# Imprint voltage from charge trapped at a passive-layer interface

**Statement.** A ferroelectric film of thickness $d_f$ lies on a dielectric passive layer of thickness $d_i$ and relative permittivity $\varepsilon_i$, between two metal electrodes. A fixed sheet charge $\sigma$ per area sits at the interface of the two layers. It translates the charge–voltage loop along the voltage axis by

$$V_{\rm imp}=\frac{\sigma d_i}{\varepsilon_0\varepsilon_i}=\frac{\sigma}{C_i},\qquad C_i=\frac{\varepsilon_0\varepsilon_i}{d_i}.$$

The thickness $d_f$ does not enter. With the passive layer at the bottom electrode and the voltage applied to the top electrode, positive $\sigma$ moves the loop towards positive voltage.

**Conventions.** The $x$ axis points from the top electrode to the bottom electrode. Fields $E$, polarization $P$ and displacement $D$ are positive along $+x$. The voltage $V$ is the potential of the top electrode minus that of the bottom electrode. All charges are per area, and the charge axis of the loop shows the top-electrode charge $Q$.

**Premises.** The layers are laterally uniform and the electrodes are ideal metals with no contact potential difference. The passive layer is linear, and neither layer conducts. The charge $\sigma$ stays constant while a loop is traced. The relation between field and displacement inside the ferroelectric, including its dependence on history, does not contain $\sigma$.

## Problem 1. The voltage balance

**Task.** Express $V$ by the ferroelectric field $E_f$, the ferroelectric displacement $D$ and the charge $\sigma$. Relate $D$ to the electrode charges.

**Result.**

$$V=d_fE_f+\frac{D+\sigma}{C_i},\qquad Q=D,\qquad Q_{\rm bottom}=-(D+\sigma).$$

**Proof.** The ferroelectric contains no free charge, so $D$ is uniform in it. Gauss's law at the top electrode, inside which the field vanishes, gives $Q=D$. At the interface the displacement rises by the free sheet charge met along $+x$:

$$D_i-D=\sigma .$$

The passive layer obeys $D_i=\varepsilon_0\varepsilon_iE_i$, hence

$$E_i=\frac{D+\sigma}{\varepsilon_0\varepsilon_i}.$$

The potential drops along the field, so the voltage is the integral of the field from top to bottom, $V=d_fE_f+d_iE_i$. Inserting $E_i$ gives the balance. At the bottom electrode the displacement $D_i$ ends, which requires the charge $-D_i=-(D+\sigma)$. The three charges $Q$, $\sigma$ and $Q_{\rm bottom}$ add up to zero.

## Problem 2. Translation of the loop

**Task.** Show that $\sigma$ translates the loop without changing its shape, and state what this means for a given voltage sweep. Find the sign when the passive layer lies at the top electrode instead.

**Result.** If the uncharged stack follows the charge history $Q(t)$ under the voltage $V_0(t)$, the charged stack follows the same $Q(t)$ under

$$V_\sigma(t)=V_0(t)+\frac{\sigma}{C_i},$$

provided that the ferroelectric starts in the same state. With the passive layer at the top electrode, the shift is $-\sigma/C_i$.

**Proof.** Take a pair of histories $E_f(t)$ and $D(t)$ which the ferroelectric permits. By premise the same pair is permitted with and without $\sigma$. Problem 1 assigns to it the voltages

$$V_0=d_fE_f+\frac{D}{C_i},\qquad V_\sigma=d_fE_f+\frac{D+\sigma}{C_i}.$$

Their difference is $\sigma/C_i$ at every instant. Each point $(V,Q)$ of the uncharged loop therefore moves to $(V+\sigma/C_i,\,Q)$. This is a translation, and its length contains no $d_f$.

The drive voltage has been translated as well. A charged stack swept between $-V_m$ and $+V_m$ behaves as an uncharged one swept between $-V_m-V_{\rm imp}$ and $+V_m-V_{\rm imp}$. If both sweeps carry the ferroelectric along the same two limiting branches, the charged branches are the uncharged ones translated by $V_{\rm imp}$. This condition is assumed wherever limiting branches are used below.

For the reversed order of layers, the interface condition reads $D-D_i=\sigma$, where $D$ again belongs to the ferroelectric. Then

$$V=d_fE_f+\frac{D-\sigma}{C_i},$$

and the shift at equal $D$ is $-\sigma/C_i$. In that case the top-electrode charge is $D-\sigma$, so the loop also has a constant offset on the charge axis. Taking $D$ as the charge coordinate removes this offset.

## Problem 3. Reading the shift from two branches

**Task.** The ferroelectric has a rising limiting branch $D_\uparrow(E)$ and a falling one $D_\downarrow(E)$. Both are continuous and strictly increasing functions of $E$ on the whole field axis, with the symmetry $D_\downarrow(E)=-D_\uparrow(-E)$. The coercive field $E_c>0$ is defined by $D_\uparrow(E_c)=0$. Find the two voltages at which the charge passes zero, and separate the imprint from the coercive voltage.

**Result.**

$$V_\pm=\pm d_fE_c+V_{\rm imp},\qquad \frac{V_++V_-}{2}=V_{\rm imp},\qquad \frac{V_+-V_-}{2}=d_fE_c\equiv V_c .$$

More generally, for every charge $D$ reached on the branches,

$$V_\uparrow(D)+V_\downarrow(-D)=2V_{\rm imp}.$$

**Proof.** Let $E_\uparrow(D)$ and $E_\downarrow(D)$ be the inverse functions of the branches. The symmetry gives $E_\downarrow(-D)=-E_\uparrow(D)$. The voltage balance then yields

$$V_\uparrow(D)=d_fE_\uparrow(D)+\frac{D}{C_i}+V_{\rm imp},$$

$$V_\downarrow(-D)=-d_fE_\uparrow(D)-\frac{D}{C_i}+V_{\rm imp}.$$

The field and charge terms cancel in the sum. The pair of branches is thus point-symmetric about $(V_{\rm imp},0)$. Setting $D=0$, where $E_\uparrow(0)=E_c$, gives $V_+$ and $V_-$.

The half-difference contains neither $\sigma$ nor $C_i$: at zero displacement the voltage across the passive layer comes from $\sigma$ alone. If the charge is obtained by integrating the current, its additive constant is fixed by placing the zero at the centre of symmetry.

## Problem 4. A voltage shift is not a local field

**Task.** Write $D=\varepsilon_0\varepsilon_fE_f+P$ with a constant background permittivity $\varepsilon_f$. Hold $V$ and the switchable polarization $P$ fixed. By how much does $\sigma$ change the field in the ferroelectric? Compare this with $V_{\rm imp}/d_f$.

**Result.**

$$\Delta E_f=-\frac{V_{\rm imp}}{d_f+\varepsilon_fd_i/\varepsilon_i}.$$

Its magnitude is smaller than $|V_{\rm imp}|/d_f$ for nonzero $\sigma$. Both quantities depend on $d_f$, whereas $V_{\rm imp}$ does not.

**Proof.** Insert the expression for $D$ into the voltage balance:

$$V=d_fE_f+\frac{\varepsilon_0\varepsilon_fE_f+P+\sigma}{C_i}.$$

Since $\varepsilon_0\varepsilon_f/C_i=\varepsilon_fd_i/\varepsilon_i$, solving for the field gives

$$E_f=\frac{V-V_{\rm imp}-P/C_i}{d_f+\varepsilon_fd_i/\varepsilon_i}.$$

Subtracting the same expression with $\sigma=0$ gives $\Delta E_f$. Its denominator exceeds $d_f$ by the positive length $\varepsilon_fd_i/\varepsilon_i$, which proves the inequality.

The field depends on $V$ and $\sigma$ through the combination $V-V_{\rm imp}$. A change of applied voltage by $V_{\rm imp}$ therefore cancels the effect of the charge. The quotient $V_{\rm imp}/d_f$ is this compensating voltage divided by the film thickness, while $\Delta E_f$ is the field change that the charge produces at fixed $V$ and $P$.

## Problem 5. Charge spread through the passive layer

**Task.** Replace the sheet by a fixed volume charge density $\rho(s)$ inside the passive layer, where $s$ is the distance from the bottom electrode. Find the shift. Which position of a charge of one sign gives the largest magnitude?

**Result.**

$$V_{\rm imp}=\frac{1}{\varepsilon_0\varepsilon_i}\int_0^{d_i}s\,\rho(s)\,ds .$$

For charge of one sign and fixed total $\sigma$, the magnitude is at most $|\sigma|d_i/(\varepsilon_0\varepsilon_i)$. A sheet at the ferroelectric interface attains this bound. A uniform density gives half of it.

**Proof.** On the way from the ferroelectric to the distance $s$, the displacement collects the charge lying between $s$ and $d_i$:

$$D_i(s)=D+\int_s^{d_i}\rho(s')\,ds' .$$

The voltage across the passive layer is the integral of $D_i(s)/(\varepsilon_0\varepsilon_i)$ over $s$. Its first part is $D/C_i$. In the second part, the order of integration is exchanged. The density at $s'$ contributes for all $s$ from zero to $s'$, hence

$$\int_0^{d_i}ds\int_s^{d_i}\rho(s')\,ds'=\int_0^{d_i}s'\rho(s')\,ds' .$$

This proves the formula, and the translation argument of Problem 2 applies unchanged. If $\rho$ has one sign, $s\le d_i$ gives the bound. A sheet at $s=d_i$ turns the inequality into an equality. For $\rho=\sigma/d_i$ the integral is $\sigma d_i/2$.

## Problem 6. Charge retained at zero voltage

**Task.** The stack is driven along a limiting branch and returned to $V=0$. Let $D_+$ be the charge on the falling branch there, and $D_-$ the charge on the rising branch. How does $\sigma$ change them, and when do they keep opposite signs?

**Result.** Both $D_+$ and $D_-$ decrease when $\sigma$ increases. They satisfy $D_+>0$ and $D_-<0$ if and only if

$$|\sigma|<C_iV_c=C_id_fE_c .$$

**Proof.** On either branch, the voltage as a function of the ferroelectric field is

$$V(E_f)=d_fE_f+\frac{D(E_f)}{C_i}+V_{\rm imp}.$$

It increases strictly and runs through all real values, so there is one solution at $V=0$. Raising $V_{\rm imp}$ lowers the field that solves $V(E_f)=0$, and with it the charge. Equivalently, the charged stack at $V=0$ holds the charge of the uncharged branch at $-V_{\rm imp}$.

On the falling branch, zero charge occurs at $V_-=-V_c+V_{\rm imp}$. Because the charge increases with voltage, $D_+>0$ is equivalent to $V_-<0$, or $V_{\rm imp}<V_c$. On the rising branch, $D_-<0$ is equivalent to $V_+>0$, or $V_{\rm imp}>-V_c$. Together these conditions read $|V_{\rm imp}|<V_c$, and multiplication by $C_i$ gives the result.

The permitted charge is proportional to $d_f$ at fixed $E_c$ and $C_i$. The shift caused by a given charge is independent of $d_f$, but the coercive voltage with which it competes is not.

## Problem 7. A model of $\mathrm{Hf_{0.5}Zr_{0.5}O_2}$ on oxidised TiN

**Task.** Treat a model stack of this kind: a TiN bottom electrode, an oxidised interface layer of 1 nm, a ferroelectric film of 10 nm and a metal top electrode. The following parameters are assumed:

- relative permittivity of the interface layer: $\varepsilon_i=$ 40;
- background relative permittivity of the film: $\varepsilon_f=$ 30;
- density of positive elementary charges trapped at the interface: $N=$ 3 × 10¹³ cm$^{-2}$;
- rising branch of the film: $D_\uparrow(E)=\varepsilon_0\varepsilon_fE+P_s\tanh[(E-E_s)/w]$, with $P_s=$ 0.15 C/m², $E_s=$ 0.1 V/nm and $w=$ 0.03 V/nm.

The falling branch follows from the symmetry in Problem 3. Find the imprint voltage, the two zero-charge voltages and the charges retained at zero voltage. Compare films of 5 nm, 10 nm and 20 nm with the same material parameters. Then find the trapped density that corresponds to a prescribed shift of 0.1 V.

**Result.** The model loop is shifted by $V_{\rm imp}=$ 0.136 V towards positive top-electrode voltage, for all three thicknesses.

**Solution.** The sheet charge is $\sigma=eN=$ 0.0481 C/m², where $e$ is the elementary charge. The passive-layer capacitance is $C_i=$ 0.354 F/m². Their quotient is the stated shift.

The coercive field solves

$$\varepsilon_0\varepsilon_fE_c+P_s\tanh\frac{E_c-E_s}{w}=0,$$

which gives $E_c=$ 0.0949 V/nm. For the film of 10 nm, the coercive voltage is $V_c=$ 0.949 V. The charge passes zero at

- $V_+=$ 1.08 V on the rising branch;
- $V_-=$ −0.813 V on the falling branch.

Half their sum returns $V_{\rm imp}$. The three films compare as follows, with $\Delta E_f$ from Problem 4.

| $d_f$ (nm) | $V_{\rm imp}$ (V) | $V_c$ (V) | $V_{\rm imp}/V_c$ | $V_{\rm imp}/d_f$ (V/nm) | $\lvert\Delta E_f\rvert$ (V/nm) |
|---|---|---|---|---|---|
| 5 | 0.136 | 0.475 | 0.286 | 0.0271 | 0.0236 |
| 10 | 0.136 | 0.949 | 0.143 | 0.0136 | 0.0126 |
| 20 | 0.136 | 1.90 | 0.0715 | 0.00679 | 0.00654 |

The shift is the same in each row. Its ratio to the coercive voltage falls as $1/d_f$, because the model keeps $E_c$ fixed.

With and without the trapped density $N=$ 3 × 10¹³ cm$^{-2}$, the limiting branches of the 10 nm film have the same shape when the charge $D$ is plotted against the voltage $V$. The trapped charge moves both branches by 0.136 V towards positive voltage, with the interface layer held at 1 nm.

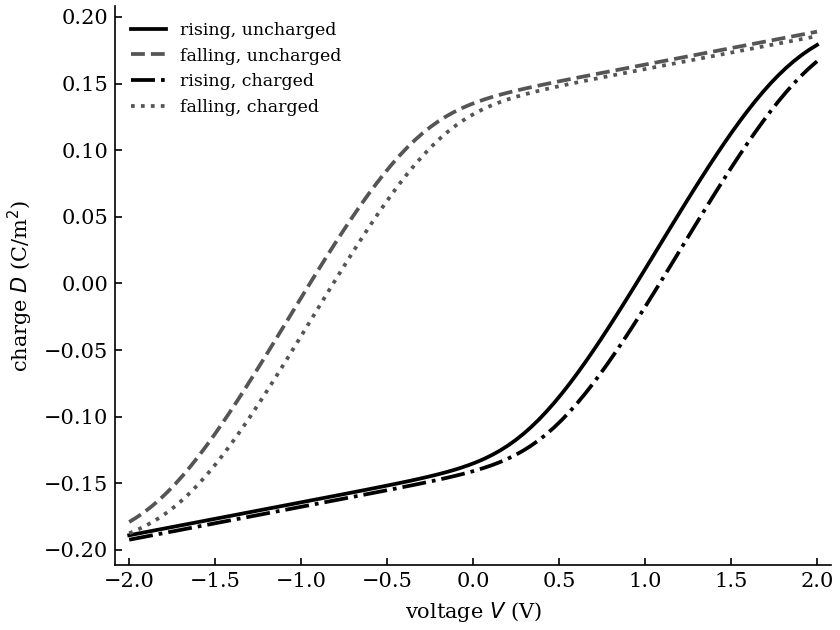

For the retained charges, set $V=0$ in the voltage balance and solve it with each branch. In the film of 10 nm:

- without trapped charge, $D_+=$ 0.135 C/m² and $D_-=$ −0.135 C/m²;
- with trapped charge, $D_+=$ 0.127 C/m² and $D_-=$ −0.141 C/m².

The positive state has lost charge and the negative state has gained in magnitude, as Problem 6 requires for $\sigma>0$. Both states keep their signs. By the criterion $|\sigma|<C_iV_c$, the positive state at $V=0$ would reach zero charge at a trapped density of 2.10 × 10¹⁴ cm$^{-2}$.

A prescribed shift $V_*$ corresponds to the density

$$N_*=\frac{C_iV_*}{e}.$$

For $V_*=$ 0.1 V this is $N_*=$ 2.21 × 10¹³ cm$^{-2}$. The assumed density $N$ exceeds this value, in agreement with the larger shift found above. If the same total charge were spread uniformly through the interface layer, Problem 5 would halve the shift to 0.0679 V. All these numbers belong to the model stack with its assumed parameters.